Transverse gradient below a split micromagnet

Premises and conventions

SI units, magnetostatics, z pointing up. Two bars, infinitely long along y, fill a < |x| < a + W and h < z < b, with b = h + T. The gap is 2a, the width W, the thickness T, and the bottom faces lie at height h > 0 above the plane z = 0 of the dots. Both bars carry the same uniform, fixed magnetisation M along +x, across the gap. Everything else is nonmagnetic. B and H denote the field of the bars. A uniform applied field B₀ along +x is added in Problem 5 and leaves M unchanged. The letter h is a height; Planck's constant enters as ħ.

Problem 1. Field of one face

Replace the bars by magnetic charges. Find the field of one charged face at points with z < h.

Solution. Without free currents ∇×H = 0. From ∇·B = 0 and B = μ₀(H + M) follows ∇·H = −∇·M. A uniform M thus acts as a surface charge σ = M·n, with n the outward normal. Top and bottom faces carry none. The side faces carry

σ = +M at x = −a and σ = −M at x = +a (inner faces),
σ = −M at x = −(a + W) and σ = +M at x = a + W (outer faces).

Cut a face at x = x₀ into lines along y, each with charge σ dz′ per unit length. By Gauss's law a line gives a radial field σ dz′/(2πρ) at distance ρ. Put u = x − x₀, so that ρ² = u² + (z − z′)². Outside the bars B = μ₀H. Integrate over z′ from h to b, for u ≠ 0:

B_x = (μ₀σ/2π) ∫ u dz′/ρ²
= (μ₀σ/2π) [arctan((b − z)/u) − arctan((h − z)/u)],  (1)

B_z = (μ₀σ/2π) ∫ (z − z′) dz′/ρ²
= (μ₀σ/4π) ln[(u² + (h − z)²)/(u² + (b − z)²)].  (2)

B_y = 0. For one face B_x is odd in u and B_z is even in u.

Problem 2. Field and gradient midway under the gap

Take wide bars, W → ∞. Find B and its first derivatives at the origin.

Solution. At fixed T, (1) and (2) vanish as |u| → ∞, so the outer faces drop out. Define

φ(u) = arctan(b/u) − arctan(h/u),
F(u) = u [1/(u² + h²) − 1/(u² + b²)].  (3)

Both functions are odd. At z = 0 one face gives B_x = (μ₀σ/2π) φ(u) and, on differentiating (2), ∂B_z/∂x = (μ₀σ/2π) F(u).

At the origin the left face has σ = +M, u = a, and the right face has σ = −M, u = −a. Their values of B_z cancel. Their values of B_x add, and so do their values of ∂B_z/∂x. The field at the origin points along +x and has the size

B_m = (μ₀M/π) φ(a).  (4)

The gradient G = ∂B_z/∂x there is (μ₀M/π) F(a), that is

G = (μ₀Ma/π) [1/(a² + h²) − 1/(a² + (h + T)²)].  (5)

G is positive in these axes. Reversing M reverses its sign and keeps its size.

For the pair of faces B_x is even in x and B_z is odd in x. Hence ∂B_x/∂x = 0 and ∂B_z/∂z = 0 on the plane x = 0. Outside the bars ∇×B = 0, so ∂B_x/∂z = ∂B_z/∂x = G. To first order in x and z,

B = (B_m + Gz, 0, Gx).  (6)

A displacement along x therefore produces a field transverse to B_m and, to first order, no change of the longitudinal field. A displacement along z changes the longitudinal field with the same slope G.

Problem 3. The best gap

Keep M, h and T fixed and W → ∞. (a) Find the half-gap a* that maximises G. (b) Take the limit of thick bars. (c) With a = h, what thickness gives 9/10 of the thick-bar gradient?

Solution. (a) Over a common denominator,

F(a) = (b² − h²) a/[(a² + h²)(a² + b²)].

Differentiate:

F′(a) = −(b² − h²) P(a²)/[(a² + h²)²(a² + b²)²],
P(s) = 3s² + (h² + b²)s − h²b².

P is negative at s = 0 and increases without bound for s > 0. It has one positive root, where F′ changes from positive to negative. This root is the maximum:

a*² = 2h²b²/[h² + b² + √((h² + b²)² + 12h²b²)].  (7)

Since P(h²/3) = (2/3)h²(h² − b²) < 0 and P(h²) = 4h⁴ > 0, the best half-gap lies between h/√3 and h. For thin bars, b → h, (7) tends to the lower end.

(b) For T → ∞, (7) gives a* → h, and the second term of (5) vanishes. The gradient becomes μ₀Ma/[π(a² + h²)], whose value at a = h is

G∞ = μ₀M/(2πh).  (8)

The second term of (5) is subtracted, and a² + h² ≥ 2ah. So G < G∞ for every gap and every finite thickness.

The plot below shows G/G∞ from (5) and (8) against a/h for wide bars at fixed M and h, for three thicknesses and the limit T → ∞. The points mark the best half-gap (7), which moves toward a = h as the bars thicken, while the peak gradient rises toward G∞. The maxima are broad, so the simple choice a = h loses little for T ≥ h.

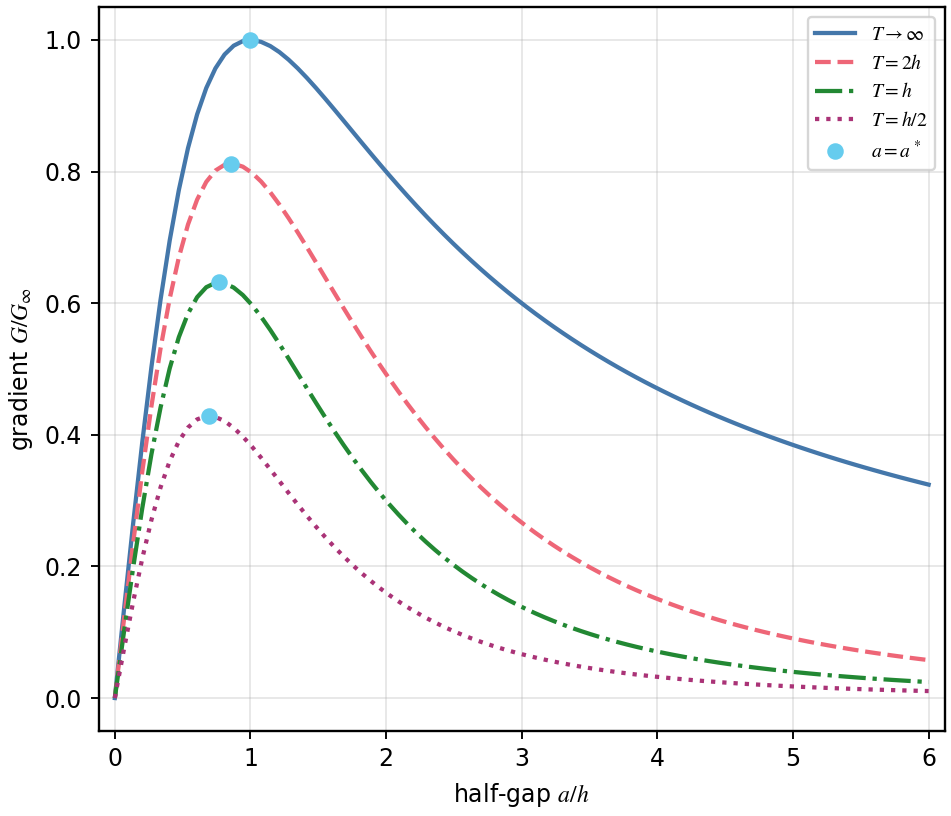

(c) At a = h, (5) and (8) give

G/G∞ = 1 − 2h²/(h² + b²) = (b² − h²)/(b² + h²).

This equals η when b = h√((1 + η)/(1 − η)). For η = 9/10 the thickness is T = 3.36 h.

Values from (5), (7) and (8):

T/h | a*/h | G/G∞ at a = a* | G/G∞ at a = h
1/2 | 0.693 | 0.429 | 0.385
1 | 0.769 | 0.631 | 0.600
2 | 0.859 | 0.812 | 0.800
5 | 0.952 | 0.947 | 0.946

Problem 4. Bars of finite width

Restore the outer faces. Bound their contributions to the gradient and to the field at the origin.

Solution. With c = a + W, the outer faces form a second pair with half-gap c and reversed charges. By superposition,

G_W = (μ₀M/π) [F(a) − F(c)],
B_W = (μ₀M/π) [φ(a) − φ(c)].  (9)

The symmetry in x is unchanged, so (6) holds with G_W and B_W in place of G and B_m.

The two forms of F give two bounds:

0 < F(c) < 1/c and F(c) < (b² − h²)/c³.

The first is independent of T. The outer faces thus lower the gradient by less than (2h/c)G∞ at any thickness, and (8) needs T ≫ h and W ≫ h, in either order.

In φ(c) = ∫ c dz′/(c² + z′²), taken from h to b, the integrand is below 1/c. Hence 0 < φ(c) < T/c.

Problem 5. From gradient to spin rotation

An electron of charge −e, mass m and g-factor g > 0 is held in the plane z = 0. It occupies the ground state of a harmonic well of angular frequency ω₀ along x, centred on x = 0. An electric field E cos ωt along x drives it, with ω < ω₀. With the linear field (6) and the spin S in units of ħ, the model Hamiltonian is

ℋ = p²/(2m) + mω₀²x²/2 + eEx cos ωt + ħω_L S_x + gμ_B G_W x S_z,
ħω_L = gμ_B(B₀ + B_W).  (10)

Find the Rabi frequency at resonance, ω = ω_L, to first order in G_W and in the rotating-wave approximation.

Solution. The classical equation m d²X/dt² + mω₀²X = −eE cos ωt has the steady solution

X(t) = −x_d cos ωt, x_d = eE/[m(ω₀² − ω²)].  (11)

Shift position and momentum by this motion, x = X(t) + ξ. The orbital part becomes an undriven oscillator in ξ, of length ℓ = √(ħ/(mω₀)). The term gμ_B G_W ξ S_z has zero mean in its ground state and drops out at first order. The spin is left with

ℋ_s = ħω_L S_x − 2ħΩ cos ωt S_z,

Ω = gμ_B G_W x_d/(2ħ).  (12)

Pass to the frame rotating about x by writing the state as exp(−iωtS_x) times a new state. At resonance the term in S_x cancels, and S_z turns into S_z cos ωt + S_y sin ωt. The Hamiltonian in this frame is

−ħΩ [S_z + S_z cos 2ωt + S_y sin 2ωt].

The rotating-wave approximation drops the terms at 2ω and leaves −ħΩS_z. A spin starting in an eigenstate of S_x flips with probability sin²(Ωt/2). The Rabi frequency is Ω/2π, and a π pulse lasts t_π = π/Ω.

Three premises were used. The linear field requires ℓ + x_d ≪ √(a² + h²), the distance to the nearest edge of a bar. First order in G_W requires gμ_B G_W ℓ ≪ ħ(ω₀ − ω_L). The rotating-wave approximation requires Ω ≪ ω_L.

Problem 6. Dysprosium bars above a silicon dot array

A row of silicon dots runs along y, at x = 0 and z = 0, under two dysprosium bars at the temperature T_bath = 4 K. The bars have h = 100 nm, T = 200 nm and W = 2000 nm. The applied field is B₀ = 0.5 T and the drive amplitude is E = 10000 V/m.

Represent the dysprosium by model bars with an assumed uniform, fixed magnetisation μ₀M = 3 T at this temperature. Represent each dot by the model of Problem 5 with the assumed values g = 2, m = 0.2 mₑ and ħω₀ = 2 meV. All results below belong to this model.

(a) Choose the half-gap by (7), find G, and compare with G∞. (b) Include the outer faces. (c) Find the Larmor frequency, the Rabi frequency and t_π, and check the premises. (d) By how much does a π pulse change the population of the upper spin level, starting from thermal equilibrium?

Solution. (a) With b = 300 nm, (7) gives a* = 85.9 nm, a gap of 172 nm. From (5),

G = 3.88 mT/nm.

The thick-bar value (8) is G∞ = 4.77 mT/nm, so these bars reach 81.2 % of it. The choice a = h would give 3.82 mT/nm.

(b) The outer faces lie at c = 2086 nm. They lower the gradient by 0.21 % and the field, from B_m = 0.411 T, by 22 %. From (9),

G_W = 3.87 mT/nm, B_W = 0.321 T.

The field does not depend on y, so every dot of the row has these values.

(c) The total field is B₀ + B_W = 0.821 T, and (10) gives ω_L/2π = 23.0 GHz. At resonance (11) gives x_d = 0.955 nm. The transverse field then oscillates with amplitude G_W x_d = 3.69 mT. From (12),

Ω/2π = 51.7 MHz, t_π = 9.67 ns.

With ℓ = 13.8 nm the three ratios of Problem 5 are

(ℓ + x_d)/√(a² + h²) = 0.11,
gμ_B G_W ℓ/[ħ(ω₀ − ω_L)] = 0.0032,
Ω/ω_L = 0.0023.

The first is about a tenth, and the other two are below a hundredth. In equilibrium the excited levels of the oscillator together hold the fraction exp(−ħω₀/(k_B T_bath)) = 0.0030 of the population, also below a hundredth.

(d) The spin levels are split by ħω_L = 0.0950 meV, and k_B T_bath = 0.345 meV. Their Boltzmann populations differ by tanh(ħω_L/(2k_B T_bath)) = 0.137. A π pulse exchanges the two populations. In each driven dot it raises the population of the upper level by this amount, from 0.432 to 0.568, in 9.67 ns.